Parametric gain, gain bandwidth and fluorescence in a noncollinear amplifier

A strong pump wave of angular frequency ωp in a crystal with a second-order nonlinearity amplifies a signal at ωs and creates an idler at ωi = ωp − ωs. This tutorial derives three quantities: the signal gain, its bandwidth, and the number of photons emitted when no signal is supplied.

1. Premises and conventions

The crystal is lossless and fills 0 < z < L. The signal travels along z. The pump wave vector, of length kp, makes an angle α with z in the yz plane. The idler wave vector, of length ki, lies in the same plane and makes an angle Ω with z. All angles are measured inside the crystal.

Signal and idler are ordinary waves of a uniaxial crystal whose optic axis lies in the yz plane. Their fields therefore point along x, and their refractive indices ns and ni do not depend on direction. The pump is an extraordinary wave of index np, and its energy flow is taken along its wave vector.

All three waves are plane waves. The pump is monochromatic and undepleted, so its amplitude Ap is constant. We choose the time origin so that Ap is real and positive.

Each field is written as

E = ½ A exp[i(k·r − ωt)] + complex conjugate,

so that the intensity along the wave vector is I = ½ n ε0 c |A|². The nonlinear polarisation is P = 2 ε0 d E², where d is the effective coefficient for the polarisations used and is constant over the band.

2. Coupled equations

The square E² contains the product of pump and conjugate idler twice, each time with the factor ¼. With P written by the same ½ convention, the polarisation amplitude at ωs is therefore

Ps = 2 ε0 d Ap Ai*.

Likewise, Pi = 2 ε0 d Ap As* at ωi.

The pump and signal fix the transverse phase of the idler source. The signal has no y component of wave vector, so the idler has

kiy = kp sin α,  kiz = √(ki² − kp² sin² α) = ki cos Ω.

The mismatch that remains lies along z:

Δk = kp cos α − ks − kiz.  (1)

For a field along x, the wave equation at one frequency is ∇²E + k²E = −μ0 ω² P. Insert an amplitude A(z) and drop d²A/dz² beside 2kz dA/dz, which is the slowly-varying-amplitude premise. This leaves 2i kz dA/dz = −μ0 ω² P, apart from the phase factor. With kz = (nω/c) cos θ, where θ is the angle between the wave vector and z, and with μ0 = 1/(ε0 c²),

dA/dz = i ω P/(2 ε0 n c cos θ).

The angle θ is 0 for the signal and Ω for the idler. Hence

dAs/dz = i [ωs d Ap/(ns c)] Ai* exp(iΔk z),
dAi/dz = i [ωi d Ap/(ni c cos Ω)] As* exp(iΔk z).

Photon-flux amplitudes make the pair symmetric. Define

as = √(ε0 c ns/(2ħωs)) As,
ai = √(ε0 c ni cos Ω/(2ħωi)) Ai.

Then |as|² and |ai|² are photon fluxes through a plane of constant z. Substitution gives

das/dz = iΓ ai* exp(iΔk z),
dai/dz = iΓ as* exp(iΔk z),

with Γ² = ωs ωi d² Ap²/(c² ns ni cos Ω). Replacing Ap² by 2Ip/(np ε0 c) yields

Γ² = 2 ωs ωi d² Ip/(ε0 c³ ns ni np cos Ω).  (2)

In the collinear case cos Ω = 1.

3. Signal gain

Remove the explicit phase by setting as = bs exp(iΔk z/2) and ai = bi exp(iΔk z/2). The equations become

dbs/dz = −i(Δk/2) bs + iΓ bi*,
dbi*/dz = −iΓ bs + i(Δk/2) bi*.

They have the form dv/dz = M v, where v is the column (bs, bi*) and M has the rows (−iΔk/2, iΓ) and (−iΓ, iΔk/2). Squaring M, the off-diagonal terms cancel:

M² = g² × identity,  g² = Γ² − (Δk/2)².  (3)

In the series for exp(ML), the even powers sum to cosh(gL) and the odd powers to M sinh(gL)/g. Therefore

bs(L) = μ bs(0) + ν bi*(0),  (4)
μ = cosh(gL) − i(Δk/2g) sinh(gL),
ν = i(Γ/g) sinh(gL).

With no idler at the input, the signal gain is |μ|². For real g, use cosh² = 1 + sinh² and g² + (Δk/2)² = Γ²:

Gain = |μ|² = 1 + (Γ/g)² sinh²(gL).  (5)

If |Δk| > 2Γ, then g is imaginary and sinh(gL)/g becomes sin(|g|L)/|g|. Equation (5) keeps its form. At g = 0 its limit is 1 + (ΓL)².

The same result gives |μ|² − |ν|² = 1. Each photon added to the signal is accompanied by one idler photon.

4. Fluorescence from vacuum

For the quantum description, take a time window T and a transverse area S with periodic boundary conditions. A signal mode of frequency ωs then couples to one idler mode, of frequency ωp − ωs and transverse wave vector kp sin α. Multiply the flux amplitudes by √(ST), so that their squares count photons, and replace bs and bi by annihilation operators with [b, b†] = 1 for each mode. Signal and idler operators commute with each other.

The premise for the quantised amplifier is evolution along z by db/dz = i[b, K], with

K = Γ(bs†bi† + bs bi) − (Δk/2)(bs†bs + bi†bi).

Evaluating the commutators gives dbs/dz = −i(Δk/2)bs + iΓbi†, and the same equation with s and i exchanged. These are the classical equations with the star replaced by a dagger. They are linear, so solution (4) carries over:

bs(L) = μ bs(0) + ν bi†(0).

Form bs†(L)bs(L) and take the expectation value for inputs with mean photon numbers Ns and Ni and no correlation ⟨bs bi⟩. The cross terms vanish. Since bi bi† = bi†bi + 1,

Nout = |μ|² Ns + |ν|² (Ni + 1).

For vacuum at both inputs, Ns = Ni = 0, and the signal output is

Nfl = |ν|² = (Γ/g)² sinh²(gL) photons per mode.  (6)

The added 1 comes from the idler commutator. Comparing (5) and (6) gives Gain = Nfl + 1. A seed of Ns photons per mode therefore yields an amplified part that exceeds the fluorescence by the factor Ns(1 + 1/Nfl).

5. Bandwidth at high gain

Let Δk = 0 at a centre frequency, and hold Γ at its centre value across the band. Define

u = Δk² L/(4Γ).

Then gL = ΓL √(1 − u/(ΓL)). Keep u fixed and let ΓL grow. The square root expands to give 2gL = 2ΓL − u plus terms that vanish, while (Γ/g)² tends to 1. Since sinh²(gL) tends to ¼ exp(2gL),

Nfl(Δk)/Nfl(0) → exp(−u).  (7)

The gain has the same limiting shape, because the added 1 vanishes relative to Nfl. Half maximum requires u = ln 2, or

|Δk| = 2 √(ln 2) √(Γ/L).

Next, convert mismatch into frequency. The pump frequency and both angles of the incoming waves are fixed, so kiy is fixed as well. From kiz² = ki² − kiy²,

dkiz/dωi = (ki/kiz)(dki/dωi) = 1/(vgi cos Ω),

where vgi is the idler group velocity. An increase of ωs lowers ωi equally. Differentiating (1) gives

δ = dΔk/dωs = 1/(vgi cos Ω) − 1/vgs.  (8)

Assume δ ≠ 0 and keep the linear term, Δk = δ(ωs − ωs0), where ωs0 is the centre frequency. The full width in angular frequency is 4√(ln 2) √(Γ/L)/|δ|. Division by 2π gives the full width at half maximum in Hz:

B = (2√(ln 2)/π) √(Γ/L)/|1/vgs − 1/(vgi cos Ω)|.  (9)

For collinear waves the denominator is |1/vgs − 1/vgi|. In the noncollinear amplifier, the idler group velocity enters through its projection on the signal direction.

The linear term vanishes when vgs = vgi cos Ω. Let D = d²Δk/dωs² at the centre. If D ≠ 0 and higher terms are dropped, then Δk = ½D(ωs − ωs0)². The same half-maximum condition now gives

B2 = (2/π)(ln 2 · Γ/L)^(1/4)/√|D|.  (10)

Equation (9) applies when the linear term sets the mismatch, and equation (10) when δ = 0.

6. Total fluorescence in one transverse mode

Let f be the signal frequency in Hz and f0 its centre value. With the linear mismatch, (7) and (9) give

Nfl(f) = N0 exp[−4 ln 2 (f − f0)²/B²],  N0 = sinh²(ΓL).

Frequency modes in the window T are spaced by 1/T, so a narrow interval df contains T df modes. Summing over them and dividing by T gives the photon rate in one transverse mode:

R = ∫ Nfl df = N0 B √(π/(4 ln 2)).  (11)

The corresponding power, with the photon energy taken at the band centre, is hf0 R.

7. Numerical illustration: a model BaB2O4 amplifier pumped at 400 nm

The pump wavelength is given. All other inputs are assumed parameters of a model crystal, so the results belong to that model.

Assumed inputs:
• signal wavelength in vacuum: 600 nm
• refractive indices: ns = 1.67, ni = 1.65
• group indices c/vg: signal 1.71, idler 1.68
• angle between signal and idler: Ω = 0.14 rad
• effective coefficient: d = 2 × 10⁻¹² m/V
• pump intensity: Ip = 5 × 10¹⁰ W/cm²
• crystal length: L = 2 mm

Step 1: phase matching. Energy conservation gives an idler wavelength of 1200 nm. The wave vectors close the triangle kp² = ks² + ki² + 2ks ki cos Ω. This requires np = 1.660, which the model crystal is taken to provide through its orientation. The pump angle follows from sin α = (ki/kp) sin Ω and is α = 0.0463 rad.

Step 2: gain. Equation (2) gives Γ = 4.27 mm⁻¹, hence ΓL = 8.54. This Γ is less than one thousandth of kiz, consistent with the slowly-varying-amplitude premise. At Δk = 0, equation (5) gives a signal gain of 6.58 × 10⁶.

Step 3: bandwidth. Equation (8) gives |δ| = 4.47 × 10⁻¹¹ s/m. Equation (9) then gives

B = 1.73 × 10¹³ Hz.

As a check, solve the half-maximum condition with the finite-gain expression (6) and the full square root for kiz, keeping ks and ki linear in frequency. The width is then 1.84 × 10¹³ Hz, which agrees with (9) to within a tenth.

With the same group indices but Ω = 0, |δ| would be 1.00 × 10⁻¹⁰ s/m. At equal Γ and L, the noncollinear angle thus widens the band by a factor of 2.24.

Step 3 is illustrated by the fluorescence per mode, relative to its value at the band centre, plotted against the signal frequency offset for Ω = 0.14 rad and for Ω = 0, with ΓL = 8.54 in both cases. At Ω = 0.14 rad the full result (6) stays close to the Gaussian limit (7) and is slightly wider at half maximum. The collinear band is much narrower.

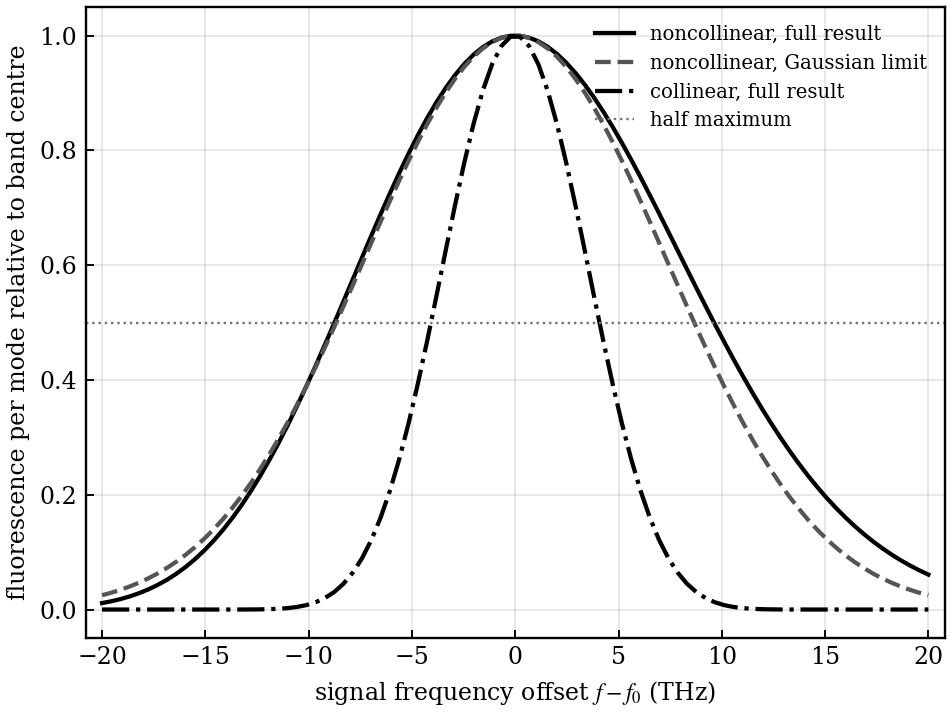

Step 4: fluorescence. With vacuum at both inputs, equation (6) gives 6.58 × 10⁶ photons per mode at the band centre. Equation (11) gives a rate of 1.21 × 10²⁰ photons per second in one transverse mode, or a power of 40.2 W while the pump is on at constant intensity.